# Stress build-up and nucleation delay in a blocked line

## Premises and conventions

I consider a straight metal line of length $L$ with a uniform cross-section. The coordinate $x$ runs from the cathode end, $x=0$, where electrons enter, to the anode end, $x=L$. The hydrostatic stress $s(x,t)$ is averaged over the cross-section and is positive in tension. Both $j$, the current density, and $Z$, the effective charge number, stand for magnitudes. The premises are these.

1. The electron wind pushes each atom along the electron flow, towards $+x$, with the force $F=Ze\rho j$, where $e$ is the elementary charge and $\rho$ the resistivity.
2. The chemical potential of an atom is $\mu=\mu_0-\Omega s$, with atomic volume $\Omega$. Tension lowers it.
3. The atoms drift with the mobility $D/(k_BT)$ given by the Einstein relation, where $D$ is an effective diffusivity for the whole cross-section.
4. The surroundings confine the line. A change $\mathrm dN$ in the number of atoms per unit volume of the line changes the stress by $\mathrm ds=-B\,\mathrm dN/N$, with an effective modulus $B$. In the coefficients I set $N=1/\Omega$, and storage in the vacancy population is left out.
5. $T$, $D$, $B$, $\Omega$, $Z$, $\rho$ and $j$ are uniform and constant after the current is switched on at $t=0$.
6. Both ends block atoms, and the line is stress-free at $t=0$.
7. A void nucleates when the largest tensile stress in the line first reaches a critical value $s_c>0$.

## The stress equation

The total driving force on an atom is the wind force minus the gradient of the chemical potential. By premise 2 it equals $F+\Omega\,\partial s/\partial x$. Multiplying by the density $1/\Omega$ and the mobility gives the atomic flux towards $+x$:

$$J=\frac{D}{\Omega k_BT}\left(F+\Omega\frac{\partial s}{\partial x}\right).$$

Atoms are conserved, so $\partial N/\partial t=-\partial J/\partial x$. Premise 4 turns this into a rate of stress:

$$\frac{\partial s}{\partial t}=-B\Omega\frac{\partial N}{\partial t}=B\Omega\frac{\partial J}{\partial x}.$$

I now define two constants,

$$\kappa=\frac{DB\Omega}{k_BT},\qquad G=\frac{F}{\Omega}=\frac{Ze\rho j}{\Omega}.$$

The first is a stress diffusivity, in m²/s. The second is a stress gradient, in Pa/m. Inserting the flux gives

$$\frac{\partial s}{\partial t}=\kappa\frac{\partial}{\partial x}\left(\frac{\partial s}{\partial x}+G\right)=\kappa\frac{\partial^2 s}{\partial x^2},$$

where the last step uses the uniformity of $G$. The wind therefore drops out of the interior equation and enters through the ends. There $J=0$ requires

$$\frac{\partial s}{\partial x}=-G\quad\text{at }x=0\text{ and }x=L,$$

and the initial condition is $s(x,0)=0$.

## The steady profile

In a steady state $\partial^2s/\partial x^2=0$, so the profile is linear, and the end conditions fix its slope at $-G$. One constant remains. To find it I integrate the stress equation over the line:

$$\frac{\mathrm d}{\mathrm dt}\int_0^L s\,\mathrm dx=B\Omega\,[J(L,t)-J(0,t)]=0.$$

The integral starts at zero and stays there. The steady profile compatible with this is

$$s_\infty(x)=G\left(\frac L2-x\right).$$

It puts the cathode end in tension $GL/2$ and the anode end in compression of the same magnitude.

## The transient

I write $s=s_\infty+w$. The steady part takes up the inhomogeneous end conditions, which leaves

$$\frac{\partial w}{\partial t}=\kappa\frac{\partial^2w}{\partial x^2},\qquad \frac{\partial w}{\partial x}=0\text{ at both ends},\qquad w(x,0)=-G\left(\frac L2-x\right).$$

A product $X(x)\Theta(t)$ solves the diffusion equation if $X''=-k^2X$ and $\Theta'=-\kappa k^2\Theta$. The zero slope at $x=0$ selects $X=\cos kx$, and the zero slope at $x=L$ requires $\sin kL=0$, hence $k=n\pi/L$ with $n=0,1,2,\dots$ These cosines form a complete orthogonal set on the interval.

For the initial profile I need the cosine coefficients of $L/2-x$. The coefficient for $n=0$ is its mean, which vanishes. For $n\ge1$ the constant $L/2$ contributes nothing, and integration by parts of the remaining term gives

$$\begin{aligned}
a_n&=\frac2L\int_0^L\left(\frac L2-x\right)\cos\frac{n\pi x}{L}\,\mathrm dx\\
&=\frac2L\cdot\frac{L}{n\pi}\int_0^L\sin\frac{n\pi x}{L}\,\mathrm dx
=\frac{2L}{n^2\pi^2}\left[1-(-1)^n\right].
\end{aligned}$$

The boundary term of that integration vanishes because $\sin(n\pi x/L)$ is zero at both ends. Even $n$ drop out, and odd $n$ have $a_n=4L/(n^2\pi^2)$. Each mode decays at its own rate, so

$$s(x,t)=G\left(\frac L2-x\right)-\frac{4GL}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{1}{n^2}\cos\frac{n\pi x}{L}\;e^{-n^2\pi^2\kappa t/L^2},$$

where the sum runs over positive odd integers, here and below.

The coefficients fall as $1/n^2$, so the series converges uniformly for $t\ge0$. The even periodic extension of $L/2-x$ is a continuous triangle wave, and its Fourier series converges to it. This gives $s(x,0)=0$. For $t>0$ the exponentials allow differentiation term by term.

The solution is also unique. The difference $v$ of two solutions has zero slope at the ends and starts from zero, and integration by parts gives

$$\frac{\mathrm d}{\mathrm dt}\int_0^L\frac{v^2}{2}\,\mathrm dx=-\kappa\int_0^L\left(\frac{\partial v}{\partial x}\right)^2\mathrm dx\le0.$$

An integral that starts at zero, cannot be negative and cannot grow stays zero.

## Where the stress peaks

Premise 7 refers to the largest stress in the line, so I have to locate it. Let $p=\partial s/\partial x+G$. Differentiating the stress equation shows that $p$ obeys the same diffusion equation. It vanishes at both ends for $t>0$ and starts from the constant $G$ in the interior. The diffusion problem with zero end values preserves the bounds $0\le p\le G$ by the maximum principle. Hence

$$-G\le\frac{\partial s}{\partial x}\le0.$$

The stress never increases with $x$, and its maximum lies at the cathode end. Setting $x=0$ in the solution gives the quantity that controls nucleation:

$$\boxed{s(0,t)=GL\left[\frac12-\frac4{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2\pi^2\kappa t/L^2}}{n^2}\right]}$$

At $t=0$ the sum is $\sum_{n\ \mathrm{odd}}1/n^2=\pi^2/8$, and the bracket vanishes as it must. Every exponential decreases with time, so $s(0,t)$ rises strictly and approaches $GL/2$ from below.

## The threshold

The critical stress is reached at a finite time if and only if $GL/2>s_c$. In terms of the current this reads

$$jL>(jL)_c=\frac{2s_c\Omega}{Ze\rho}.$$

At equality the stress approaches $s_c$ but does not reach it in finite time. For a fixed length I write $j_c=(jL)_c/L$ and measure the distance from threshold by

$$\delta=1-\frac{2s_c}{GL}=1-\frac{j_c}{j}=\frac{j-j_c}{j},\qquad 0<\delta<1.$$

This $\delta$ is the excess current as a fraction of the applied current.

## Nucleation time from the full series

Let $t_n$ be the nucleation time. I introduce the scaled time and the decay factor of the first mode,

$$\tau=\frac{\pi^2\kappa t_n}{L^2},\qquad q=e^{-\tau}.$$

Since $s_c=GL(1-\delta)/2$, the condition $s(0,t_n)=s_c$ becomes

$$\frac12-\frac4{\pi^2}\sum_{n\ \mathrm{odd}}\frac{q^{n^2}}{n^2}=\frac{1-\delta}{2},$$

or

$$q+\frac{q^9}{9}+\frac{q^{25}}{25}+\dots=q_0,\qquad q_0=\frac{\pi^2\delta}{8}.$$

The left side rises continuously from 0 at $q=0$ to $\pi^2/8$ at $q=1$. For $0<\delta<1$ there is thus one root $q$ between 0 and 1, and one nucleation time.

## The logarithm near threshold

As $\delta\to0$ the right side tends to zero, and so does $q$. The first term then dominates the left side, because the next one is smaller by the factor $q^8/9$. Keeping the first term gives $q\approx q_0$, that is

$$\boxed{t_n\approx t_1=\frac{L^2}{\pi^2\kappa}\ln\left[\frac{8/\pi^2}{1-2s_c/(GL)}\right]}$$

I want a bound on what was dropped. All the terms are positive, so $q<q_0$ and therefore $t_n>t_1$. The first-mode formula errs on the early side. For the other side I divide the series by $q$:

$$\frac{q_0}{q}=1+\sum_{n=3,5,\dots}\frac{q^{n^2-1}}{n^2}
<1+q^8\sum_{n=3,5,\dots}\frac1{n^2}
=1+\left(\frac{\pi^2}{8}-1\right)q^8.$$

The inequality holds because $n^2-1\ge8$ and $q<1$, with strictly smaller powers from $n=5$ onwards. The scaled error is $\ln(q_0/q)$. With $\ln(1+y)\le y$ and $q<q_0$ I obtain

$$0<\frac{\pi^2\kappa}{L^2}(t_n-t_1)<\left(\frac{\pi^2}{8}-1\right)\left(\frac{\pi^2\delta}{8}\right)^8.$$

The error vanishes at least as fast as $\delta^8$, while $t_1$ itself grows without limit. This establishes the logarithmic law as the asymptotic nucleation time just above threshold.

## What the finite length adds

To call the logarithm a delay I need a reference. I take the limit $L\to\infty$ at fixed $G$, in which the anode end no longer acts on the cathode end. The series converges slowly at short times, so I transform its time derivative. For $t>0$,

$$\frac{\partial s(0,t)}{\partial t}=\frac{4G\kappa}{L}\sum_{n\ \mathrm{odd}}e^{-n^2\pi^2\kappa t/L^2}.$$

Poisson summation of the Gaussian $e^{-(2k+1)^2y}$ over all integers $k$, followed by division by two to keep the positive odd numbers, gives for $y>0$

$$\sum_{n\ \mathrm{odd}}e^{-n^2y}=\frac14\sqrt{\frac{\pi}{y}}\left[1+2\sum_{m=1}^\infty(-1)^me^{-\pi^2m^2/(4y)}\right].$$

With $y=\pi^2\kappa t/L^2$ the prefactor becomes $L/(4\sqrt{\pi\kappa t})$, and

$$\frac{\partial s(0,t)}{\partial t}=G\sqrt{\frac{\kappa}{\pi t}}\left[1+2\sum_{m=1}^\infty(-1)^me^{-m^2L^2/(4\kappa t)}\right].$$

The bracket is positive, because the original sum is positive. It is also less than 1, because the alternating sum starts with a negative term and its terms decrease in magnitude. As $L\to\infty$ it tends to 1. Integration from $t=0$ then gives the long-line stress

$$s_{\rm long}(0,t)=2G\sqrt{\frac{\kappa t}{\pi}},$$

and for every finite $L$ and $t>0$ the inequality $s(0,t)<s_{\rm long}(0,t)$. Setting $s_{\rm long}=s_c$ yields the reference time

$$t_{\rm long}=\frac{\pi s_c^2}{4\kappa G^2}=\frac{\pi L^2}{16\kappa}(1-\delta)^2,$$

where the second form uses $s_c/G=L(1-\delta)/2$. The finite line has the lower stress at each time, so $t_n>t_{\rm long}$.

At threshold $t_{\rm long}$ stays finite, at $\pi L^2/(16\kappa)$, whereas $t_n$ diverges. The delay $t_n-t_{\rm long}$ therefore diverges too, with the logarithm of $1/\delta$. Physically, the compression built up at the anode end and the tension at the cathode end create a back-flow that nearly cancels the wind. The last part of the rise to $s_c$ is then an exponential approach to a plateau that lies barely above $s_c$.

Two consequences follow from $t_1$. First, at fixed $L$ and $\kappa$ a tenfold reduction of $\delta$ adds the same time at each step,

$$\Delta t_1=\frac{L^2}{\pi^2\kappa}\ln10.$$

Second, the time becomes sensitive to the critical stress. At fixed $G$, $L$ and $\kappa$, $\mathrm d\delta/\mathrm d\ln s_c=-(1-\delta)$, so that

$$\frac{\mathrm dt_1}{\mathrm d\ln s_c}=\frac{L^2}{\pi^2\kappa}\,\frac{1-\delta}{\delta}.$$

Dividing by $t_1$ gives the relative sensitivity

$$\frac{\mathrm d\ln t_1}{\mathrm d\ln s_c}=\frac{1-\delta}{\delta\,\ln[8/(\pi^2\delta)]}.$$

It diverges as $\delta\to0$, since $\delta\ln(1/\delta)\to0$. The logarithm is gentle in the excess current measured in decades, but a small relative change of $s_c$ can consume much of a small $\delta$.

## Numerical illustration: a model for a cobalt line

I take a line of length 5 µm at 600 K as a model for a cobalt line. All its material parameters are assumed round values, and the results belong to this model:

- atomic volume $\Omega$ = 0.011 nm³ (assumed)
- effective charge number $Z$ = 2 (assumed)
- resistivity $\rho$ = 10⁻⁷ Ω m (assumed)
- effective modulus $B$ = 200 GPa (assumed)
- effective diffusivity $D$ = 10⁻²⁰ m²/s (assumed)
- critical stress $s_c$ = 500 MPa (assumed)

The stress diffusivity is $\kappa$ = 2.66 × 10⁻¹⁸ m²/s, and the decay time of the first mode is $L^2/(\pi^2\kappa)$ = 9.54 × 10⁵ s. The threshold product is $(jL)_c$ = 3.43 × 10⁵ A/m, which for this length means $j_c$ = 6.866 × 10¹⁰ A/m².

I apply $j$ = 7.2 × 10¹⁰ A/m². The driving gradient is $G$ = 210 MPa/µm, and the plateau at the cathode end is $GL/2$ = 524 MPa. The distance from threshold is $\delta$ = 0.0464, so the logarithm is 2.86 and

$t_1$ = 2.73 × 10⁶ s.

The bound derived above says that the full series exceeds this time by less than 2.6 × 10⁻⁵ s. The long-line formula would give 1.68 × 10⁶ s, so the finite length delays nucleation by 1.05 × 10⁶ s. The relative sensitivity to the critical stress is 7.2.

Repeating the calculation at other current densities, with $t_n$ from the root of the full series, shows how the regimes join:

| $j$ (A/m²) | $\delta$ | $t_1$ (s) | $t_n$ (s) | $t_{\rm long}$ (s) |
|---|---|---|---|---|
| 6.9 × 10¹⁰ | 0.00498 | 4.86 × 10⁶ | 4.86 × 10⁶ | 1.83 × 10⁶ |
| 7.2 × 10¹⁰ | 0.0464 | 2.73 × 10⁶ | 2.73 × 10⁶ | 1.68 × 10⁶ |
| 8 × 10¹⁰ | 0.142 | 1.66 × 10⁶ | 1.66 × 10⁶ | 1.36 × 10⁶ |
| 2 × 10¹¹ | 0.657 | 2.01 × 10⁵ | 2.18 × 10⁵ | 2.18 × 10⁵ |

In the first two rows the logarithmic formula reproduces the full series and the long-line time is too short. In the last row the long-line formula is the closer of the two.

Towards small $\delta$ the full-series time $t_n$ climbs along the straight line of $t_1$, while $t_{\rm long}$ levels off. The three times are plotted against $\delta$ on a logarithmic axis, with $j$ varied and the length of 5 µm, the temperature of 600 K and the material parameters of the model held fixed. At large $\delta$ the curve of $t_n$ leaves that of $t_1$ and joins that of $t_{\rm long}$.

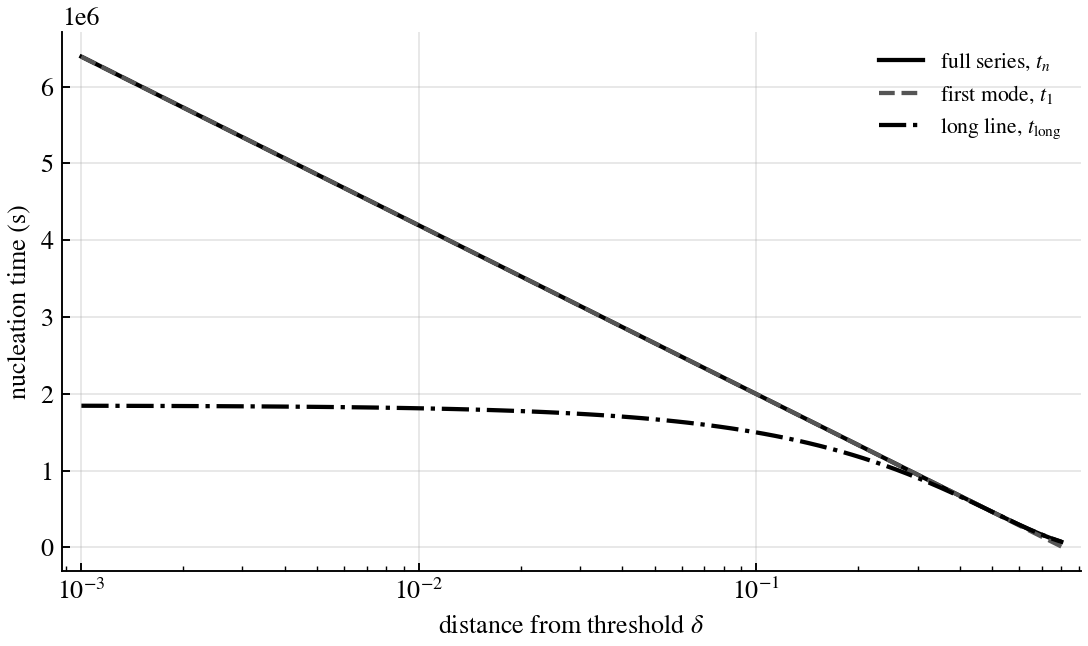

